# Geometric conservation defect of a moving polygonal cell

## Statement

**Conventions.** Vectors lie in a plane with right-handed axes $x,y$. The cross product of two vectors is the scalar $\mathbf a\times\mathbf b=a_xb_y-a_yb_x$, which is bilinear and antisymmetric. For a cyclic list of $m$ vectors $\mathbf z_1,\dots,\mathbf z_m$, with $\mathbf z_{m+1}=\mathbf z_1$, the signed area is

$$A[\mathbf z]=\frac12\sum_{i=1}^{m}\mathbf z_i\times\mathbf z_{i+1}. \tag{1}$$

This definition applies to any list, including one whose polygon crosses itself or collapses onto a line. Superscripts $n$ and $n+1$ mark the start and the end of a time step of length $\Delta t$.

**Premises.**

1. The cell is a polygon with nodes $\mathbf r_i$, numbered counterclockwise and joined by straight edges $\mathbf e_i=\mathbf r_{i+1}-\mathbf r_i$.
2. During the step each node moves with a constant velocity $\mathbf w_i$, so that $\mathbf r_i(\tau)=\mathbf r_i^n+\tau\mathbf w_i$ for $0\le\tau\le\Delta t$.
3. No node is added or removed, and the polygon stays simple and counterclockwise throughout the step.
4. The solver computes the area swept by an edge from the mean velocity of its two nodes and from the geometry at $\tau=\theta\Delta t$, with the same $\theta\in[0,1]$ for all edges:

$$V_i^\theta=\Delta t\;\bar{\mathbf w}_i\times\mathbf e_i(\theta\Delta t),\qquad \bar{\mathbf w}_i=\tfrac12(\mathbf w_i+\mathbf w_{i+1}). \tag{2}$$

With this sign, an edge that moves outward has a positive swept area.

The discrete geometric conservation law is the requirement that the swept areas add up to the change of the cell area. Its **defect** is defined as the area change minus the sum of the computed swept areas:

$$\delta^\theta=A^{n+1}-A^n-\sum_{i=1}^m V_i^\theta . \tag{3}$$

**Result.** Under premises 1–4,

$$\boxed{\;\delta^\theta=(1-2\theta)\,\Delta t^2\,A[\mathbf w]\;} \tag{4}$$

where $A[\mathbf w]$ is the signed area of the polygon whose vertices are the node velocities, taken in the order of the nodes. It has the dimension of area per time squared. There are no further terms in $\Delta t$, and the node positions do not enter.

| Geometry used for the swept areas | $\theta$ | Defect |
|---|---|---|
| start of step | $0$ | $+\Delta t^2A[\mathbf w]$ |
| midpoint | $1/2$ | $0$ |
| end of step | $1$ | $-\Delta t^2A[\mathbf w]$ |

**Consequence for diffusion.** In the finite-volume scheme defined below, a uniform concentration keeps its value through a step if and only if every cell has zero defect. The scheme conserves the dopant for every $\theta$, so a correct dose balance does not imply that the defect vanishes.

## Proof

### Step 1. The cell area is the signed area of the nodes

By Green's theorem, a simple counterclockwise curve encloses the area $\tfrac12\oint\mathbf r\times d\mathbf r$. Edge $i$ consists of the points $\mathbf r=\mathbf r_i+\xi\mathbf e_i$ with $0\le\xi\le1$. Along it,

$$\mathbf r\times d\mathbf r=(\mathbf r_i+\xi\mathbf e_i)\times\mathbf e_i\,d\xi=\mathbf r_i\times\mathbf r_{i+1}\,d\xi ,$$

because the cross product of a vector with itself is zero. Integration over $\xi$ and summation over the edges give the expression (1) for the list of nodes. By premise 3 this holds at each instant, so the cell area is $A(\tau)=A[\mathbf r(\tau)]$.

### Step 2. The area is quadratic in time

Insert the node paths into one term of (1):

$$\mathbf r_i(\tau)\times\mathbf r_{i+1}(\tau)=\mathbf r_i^n\times\mathbf r_{i+1}^n+\tau\left(\mathbf w_i\times\mathbf r_{i+1}^n+\mathbf r_i^n\times\mathbf w_{i+1}\right)+\tau^2\,\mathbf w_i\times\mathbf w_{i+1}.$$

Sum over $i$ and divide by two. The first terms give $A^n$, and the last terms give $\tau^2$ times the signed area of the velocities. Hence

$$A(\tau)=A^n+\tau B+\tau^2A[\mathbf w],\qquad B=\frac12\sum_i\left(\mathbf w_i\times\mathbf r_{i+1}^n+\mathbf r_i^n\times\mathbf w_{i+1}\right). \tag{5}$$

### Step 3. The sweep rate of an edge is linear in time

The interior of a counterclockwise polygon lies to the left of each edge. The outward unit normal is therefore $\boldsymbol\nu_i=(e_{i,y},-e_{i,x})/|\mathbf e_i|$, and any vector $\mathbf w$ satisfies $\mathbf w\cdot\boldsymbol\nu_i\,|\mathbf e_i|=\mathbf w\times\mathbf e_i$.

Since the edge stays straight, its point with parameter $\xi$ moves with the velocity $\mathbf w=(1-\xi)\mathbf w_i+\xi\mathbf w_{i+1}$. The rate at which the edge sweeps area outward is the integral of the normal velocity along it. With the length element $dl=|\mathbf e_i|\,d\xi$, this rate is

$$Q_i(\tau)=\int\mathbf w\cdot\boldsymbol\nu_i\,dl=\int_0^1\left[(1-\xi)\mathbf w_i+\xi\mathbf w_{i+1}\right]\times\mathbf e_i(\tau)\,d\xi=\bar{\mathbf w}_i\times\mathbf e_i(\tau).$$

Definition (2) thus reads $V_i^\theta=\Delta t\,Q_i(\theta\Delta t)$. It contains the full integral along the edge and samples the time dependence at one instant.

The edge vector evolves as $\mathbf e_i(\tau)=\mathbf e_i^n+\tau(\mathbf w_{i+1}-\mathbf w_i)$. By antisymmetry,

$$\bar{\mathbf w}_i\times(\mathbf w_{i+1}-\mathbf w_i)=\tfrac12\left(\mathbf w_i\times\mathbf w_{i+1}-\mathbf w_{i+1}\times\mathbf w_i\right)=\mathbf w_i\times\mathbf w_{i+1},$$

and so

$$Q_i(\tau)=\bar{\mathbf w}_i\times\mathbf e_i^n+\tau\,\mathbf w_i\times\mathbf w_{i+1}. \tag{6}$$

### Step 4. The sweep rates add up to the rate of change of the area

Expand twice the constant term of (6) and group its four products in pairs:

$$2\,\bar{\mathbf w}_i\times\mathbf e_i^n=\left(\mathbf w_i\times\mathbf r_{i+1}^n+\mathbf r_i^n\times\mathbf w_{i+1}\right)+\left(\mathbf w_{i+1}\times\mathbf r_{i+1}^n-\mathbf w_i\times\mathbf r_i^n\right).$$

The second bracket is the difference of one quantity between consecutive nodes, so its sum around the closed polygon is zero. The first bracket sums to $2B$. By (1), the terms of (6) proportional to $\tau$ sum to $2\tau A[\mathbf w]$. Therefore

$$\sum_iQ_i(\tau)=B+2\tau A[\mathbf w]=\frac{dA}{d\tau}, \tag{7}$$

where the last equality follows from (5). This is the geometric conservation law in continuous time.

### Step 5. Subtraction

Equation (5) at $\tau=\Delta t$, and equation (7) at $\tau=\theta\Delta t$ multiplied by $\Delta t$, give

$$A^{n+1}-A^n=\Delta t\,B+\Delta t^2A[\mathbf w],\qquad \sum_iV_i^\theta=\Delta t\,B+2\theta\,\Delta t^2A[\mathbf w].$$

The terms in $B$ cancel in the difference (3), which leaves $(1-2\theta)\Delta t^2A[\mathbf w]$. This proves (4). For a cell with $A[\mathbf w]\ne0$, the defect vanishes if and only if $\theta=1/2$. ∎

### The share of each edge

The area that edge $i$ sweeps during the step is the time integral of (6):

$$V_i=\int_0^{\Delta t}Q_i\,d\tau=\Delta t\,\bar{\mathbf w}_i\times\mathbf e_i^n+\tfrac12\Delta t^2\,\mathbf w_i\times\mathbf w_{i+1}=V_i^{1/2}.$$

Midpoint geometry therefore reproduces the swept area of each edge separately. For any other $\theta$ the error of the edge is

$$V_i-V_i^\theta=\left(\tfrac12-\theta\right)\Delta t^2\,\mathbf w_i\times\mathbf w_{i+1}. \tag{8}$$

Two equivalent ways of removing the defect follow. One is to subtract $\tfrac12\Delta t^2\,\mathbf w_i\times\mathbf w_{i+1}$ from each end-of-step swept area. The other is to use the mean $\tfrac12(V_i^0+V_i^1)$, in which the two errors (8) cancel.

## Properties of the defect

**Common velocity.** Adding one vector $\mathbf w_0$ to all node velocities changes $A[\mathbf w]$ by $\tfrac12\mathbf w_0\times\sum_i(\mathbf w_{i+1}-\mathbf w_i)$. The sum is zero around a closed polygon, so the defect is unchanged.

**Motion along one direction.** If all node velocities are multiples of one vector, every product $\mathbf w_i\times\mathbf w_{i+1}$ is zero. The defect then vanishes for every $\theta$. A test with a flat interface and all nodes moving along its normal consequently cannot distinguish the three geometries by their defect.

**Affine motion.** Let $\mathbf w_i=\mathbf w_0+G\,\mathbf r_i^n$ with a constant $2\times2$ matrix $G$. The common velocity drops out, and $(G\mathbf a)\times(G\mathbf b)=\det G\;\mathbf a\times\mathbf b$. Hence $A[\mathbf w]=A^n\det G$, and

$$\frac{\delta^\theta}{A^n}=(1-2\theta)\,\Delta t^2\det G. \tag{9}$$

This relative defect is independent of the size and shape of the cell, so refining the mesh at fixed $G$ and $\Delta t$ does not reduce it. For the field $\mathbf w=(-\lambda x,-\mu y)$ the determinant is $\lambda\mu$. It is positive for contraction along both axes and negative for contraction along one axis with expansion along the other.

**Sum over a mesh.** Take a conforming mesh, in which each interior edge is shared by two cells with the same end nodes and each node has one velocity. The two cells traverse their common edge in opposite directions, so its two products $\mathbf w_i\times\mathbf w_{i+1}$ cancel. With $K$ labelling the cells,

$$\sum_K\delta_K^\theta=\left(\tfrac12-\theta\right)\Delta t^2\sum_{\text{boundary edges}}\mathbf w_i\times\mathbf w_{i+1}, \tag{10}$$

where each boundary edge is directed with the domain on its left. The velocities of interior nodes can redistribute the defect among the cells but cannot change its total.

**Sum over time.** If the nodes keep their velocities for $N$ equal steps that cover the time $t_f=N\Delta t$, each step has the same defect (4). The accumulated defect of a cell is

$$N\delta^\theta=(1-2\theta)\,t_f\,\Delta t\,A[\mathbf w]. \tag{11}$$

A defect of second order in one step is thus of first order over a fixed time.

**Other node paths.** The areas $A^n$ and $A^{n+1}$ are fixed by the node positions at the two time levels. For curved or accelerated paths, define $\mathbf w_i=(\mathbf r_i^{n+1}-\mathbf r_i^n)/\Delta t$ and interpolate the geometry linearly in time. If the interpolated polygon satisfies premise 3, equation (4) holds with these velocities.

## Effect on a diffusion solver

### Continuous problem

Let a dopant of concentration $C$ obey $\partial C/\partial t=D\nabla^2C$, with constant diffusivity $D\ge0$, in silicon that is at rest. The mesh moves through the silicon. The Reynolds transport theorem and the divergence theorem give, for a moving cell $K$,

$$\frac{d}{dt}\int_KC\,dA=\oint_{\partial K}\left(C\,\mathbf w\cdot\boldsymbol\nu+D\,\frac{\partial C}{\partial\nu}\right)dl .$$

Impose $\partial C/\partial\nu=0$ on the boundary of the domain. At a receding silicon–oxide interface this condition means that the oxide takes up the dopant of the silicon it consumes. A uniform concentration $C_0$ solves this problem for any motion of the mesh.

### Discrete problem

On a conforming mesh whose cells satisfy premises 1–4, define the implicit scheme

$$A_K^{n+1}C_K^{n+1}-A_K^nC_K^n=\sum_iV_i^\theta C_i^*+\Delta t\sum_{i\ \text{interior}}T_i\left(C_L^{n+1}-C_K^{n+1}\right). \tag{12}$$

Here $C_K$ is the cell value, $L$ is the neighbour across the interior edge $i$, and $T_i=D|\mathbf e_i|/d_i$. The edge length and the distance $d_i$ between the two centroids are taken at the end of the step for every $\theta$. The edge value $C_i^*$ is that of the cell into which the edge moves: it is $C_L^{n+1}$ for an interior edge with $V_i^\theta>0$, and $C_K^{n+1}$ otherwise.

The two cells at an interior edge have opposite swept areas, and where these are nonzero they select the same edge value. Their diffusive terms are opposite as well. All interior terms therefore cancel in the sum of (12) over the mesh. For every $\theta$, the dopant lost by the silicon equals the dopant passed through its boundary edges.

To bring out the defect, write the swept term as

$$\sum_iV_i^\theta C_i^*=C_K^{n+1}\sum_iV_i^\theta+\sum_{i\ \text{interior}}\max(V_i^\theta,0)\left(C_L^{n+1}-C_K^{n+1}\right).$$

By (3), $A_K^{n+1}-\sum_iV_i^\theta=A_K^n+\delta_K^\theta$. With the weights $g_i=\Delta t\,T_i+\max(V_i^\theta,0)\ge0$, the scheme becomes

$$\left(A_K^n+\delta_K^\theta\right)C_K^{n+1}+\sum_{i\ \text{interior}}g_i\left(C_K^{n+1}-C_L^{n+1}\right)=A_K^nC_K^n. \tag{13}$$

Suppose that $A_K^n+\delta_K^\theta>0$ in every cell. The matrix of (13) is then strictly diagonally dominant, so the system has a unique solution.

### Error of a uniform state

Start from $C_K^n=C_0>0$ and define the relative error $u_K=C_K^{n+1}/C_0-1$. Equation (13) turns into

$$\left(A_K^n+\delta_K^\theta\right)u_K+\sum_{i\ \text{interior}}g_i\,(u_K-u_L)=-\delta_K^\theta. \tag{14}$$

The defect acts as a source of strength $-\delta_K^\theta$. If all defects vanish, the unique solution is $u_K=0$. Conversely, if all $u_K$ vanish, the left side of (14) is zero and so is every defect. This proves the consequence stated at the beginning.

In the cell with the largest $u_K$ the sum in (14) is non-negative, and in the cell with the smallest it is non-positive. It follows that every cell value $u$ obeys

$$\min_K\rho_K\le u\le\max_K\rho_K,\qquad \rho_K=-\frac{\delta_K^\theta}{A_K^n+\delta_K^\theta}. \tag{15}$$

If $A[\mathbf w]\ge0$ in all cells, end-of-step geometry gives $u\ge0$ and start-of-step geometry gives $u\le0$. If the whole mesh moves with one affine field, (9) makes all $\rho_K$ equal and the bounds coincide. For $\theta=1$ every cell then has the error $\Delta t^2\det G/(1-\Delta t^2\det G)$, whatever the diffusivity.

## Numerical illustration: phosphorus in an oxidising fin

### Model

Consider the cross-section of a model silicon fin whose sidewalls and top recede at a constant speed $v$ as the oxide grows. By symmetry, half of the fin suffices:

$$0\le x\le p+\ell,\qquad 0\le y\le q+\ell,\qquad \ell(t)=h-vt .$$

The symmetry plane $x=0$ and the base $y=0$ are fixed and closed to diffusion. The sizes are $p$ = 5 nm, $q$ = 27 nm and $h$ = 3 nm, so the whole fin starts 16 nm wide and 30 nm high. It contains phosphorus at the uniform concentration $C_0$ = 10¹⁹ cm⁻³ and is oxidised for $t_f$ = 500 s.

The model has an assumed recession speed $v$ = 0.002 nm/s and an assumed diffusivity $D$ = 10⁻¹⁶ cm²/s, and it assumes that the oxide takes up the dopant of the silicon it consumes, so that $\partial C/\partial\nu=0$ at the interfaces. The numbers below belong to this model. Each interface recedes by 1 nm. The continuous solution stays at $C_0$, so any computed departure from $C_0$ is an error of the scheme.

### Mesh and defect

The fixed lines $x=p$ and $y=q$ divide the half fin into four rectangles. Subscripts now label these cells: corner (1), top (2), side (3) and core (4). Their areas are

$$A_1=\ell^2,\qquad A_2=p\ell,\qquad A_3=q\ell,\qquad A_4=pq .$$

Nodes on the sidewall have $w_x=-v$, nodes on the top have $w_y=-v$, and all other velocity components are zero. Each interior edge is at rest or stretches along its own line, so it sweeps no area and $g_i=\Delta t\,T_i$. With $\ell$ taken at the end of the step,

$$T_{12}=\frac{2D\ell}{p+\ell},\qquad T_{13}=\frac{2D\ell}{q+\ell},\qquad T_{24}=\frac{2Dp}{q+\ell},\qquad T_{34}=\frac{2Dq}{p+\ell}.$$

The core cell is at rest, and the nodes of the top cell and of the side cell each move along one direction. These three cells have no defect. The node velocities of the corner cell, counterclockwise from the node $(p,q)$, are

$$(0,0),\qquad(-v,0),\qquad(-v,-v),\qquad(0,-v).$$

They form a counterclockwise square with $A[\mathbf w]=v^2$. In terms of the recession per step, $s=v\Delta t$, equation (4) gives

$$\delta_1^\theta=(1-2\theta)\,s^2. \tag{16}$$

Direct counting confirms this. With $\ell_n=h-ns$, the corner area changes by $(\ell_n-s)^2-\ell_n^2=-2s\ell_n+s^2$, while its two receding edges are assigned the swept area $-2s(\ell_n-\theta s)$ together. For $\theta=0$ the two strips overlap and count a square of side $s$ twice. For $\theta=1$ they leave that square out. Since $vt_f<h$, every step starts with $\ell_n>s$, and the condition $A_K^n+\delta_K^\theta>0$ is met.

### Closed form without diffusion

For $D=0$ and $\theta=1$ the corner cell decouples from the others, and (13) gives

$$\frac{C_1^{n+1}}{C_1^n}=\frac{\ell_n^2}{\ell_n^2-s^2}=\frac{\ell_n}{\ell_{n-1}}\,\frac{\ell_n}{\ell_{n+1}},$$

with $\ell_{-1}=h+s$. Both factors telescope in the product over $n=0,\dots,N-1$, which equals $(\ell_{N-1}/\ell_{-1})(\ell_0/\ell_N)$. Using $\ell_N=h-vt_f$ and $\ell_{N-1}=\ell_N+s$,

$$\frac{C_1^N}{C_0}-1=\frac{s\,vt_f}{(h+s)(h-vt_f)}. \tag{17}$$

At fixed $t_f$ this error is of first order in $\Delta t$, like the accumulated defect (11).

### Values with diffusion

The four equations (13) are solved for each of $N$ equal steps that cover $t_f$. The table gives the accumulated defect (11) for end-of-step geometry, followed by the final error $C_1^N/C_0-1$ of the corner cell in percent. The last column is (17).

| $N$ | $\Delta t$ (s) | Accumulated defect, $\theta=1$ (nm²) | Error, $\theta=0$ | Error, $\theta=1/2$ | Error, $\theta=1$ | Error, $\theta=1$, $D=0$ |
|---|---|---|---|---|---|---|
| 1 | 500 | −1 | −7.62 | 0 | 8.99 | 12.5 |
| 2 | 250 | −0.500 | −4.82 | 0 | 5.23 | 7.14 |
| 4 | 125 | −0.250 | −2.74 | 0 | 2.85 | 3.85 |

Start-of-step geometry produces a false depletion of the corner, and end-of-step geometry produces a false pile-up. Both shrink as the step is shortened. Diffusion lowers the pile-up by passing part of it to the other cells. After the single step with $\theta=1$, the top, side and core cells are too high by 1.31 %, 0.0599 % and 0.0261 %. All four cells lie within the bounds (15), which for this step are zero and 12.5 %.

In the same step the half fin loses 37 nm² of silicon, whereas the end-of-step swept areas account for 36 nm². Per unit length of the half fin, the oxide receives 0.3644 phosphorus atoms per nm instead of 0.3700. The missing 0.00559 atoms per nm remain in the silicon. The total dose is conserved, yet the corner concentration comes out as 1.09 × 10¹⁹ cm⁻³. With midpoint geometry, the same mesh and the same step return 10¹⁹ cm⁻³ in all four cells.

The parameter $\theta$ runs from start-of-step to end-of-step geometry in the figure, which shows the final error of the corner cell for 1, 2 and 4 steps at fixed $t_f$ = 500 s, $v$ = 0.002 nm/s and $D$ = 10⁻¹⁶ cm²/s. Every curve passes from false depletion to false pile-up at $\theta=1/2$, and elsewhere shorter steps reduce the error without removing it. The single step without diffusion gives the largest error, equal to the bound $\rho_1$ of (15).

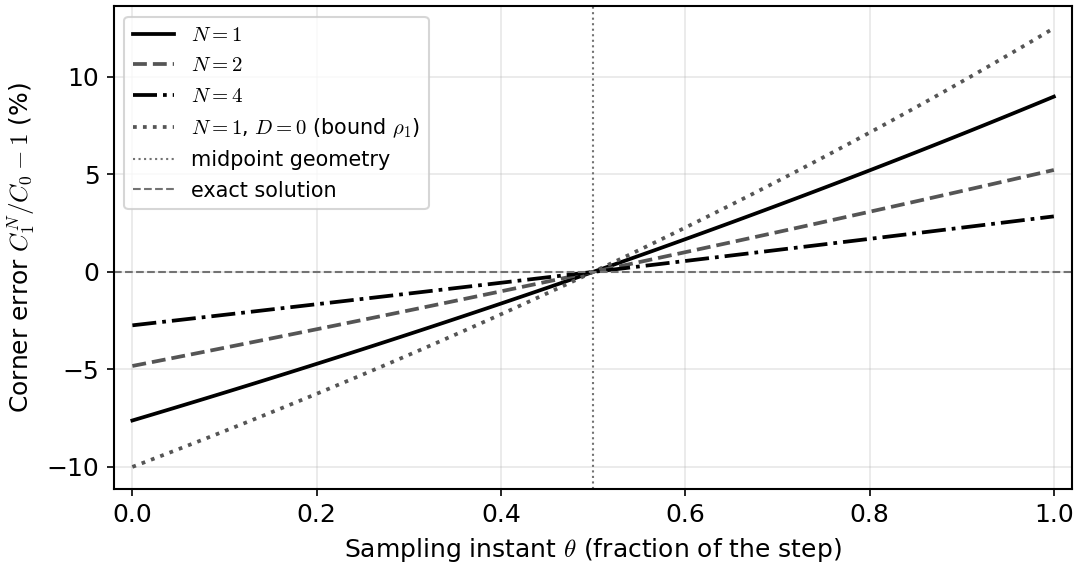

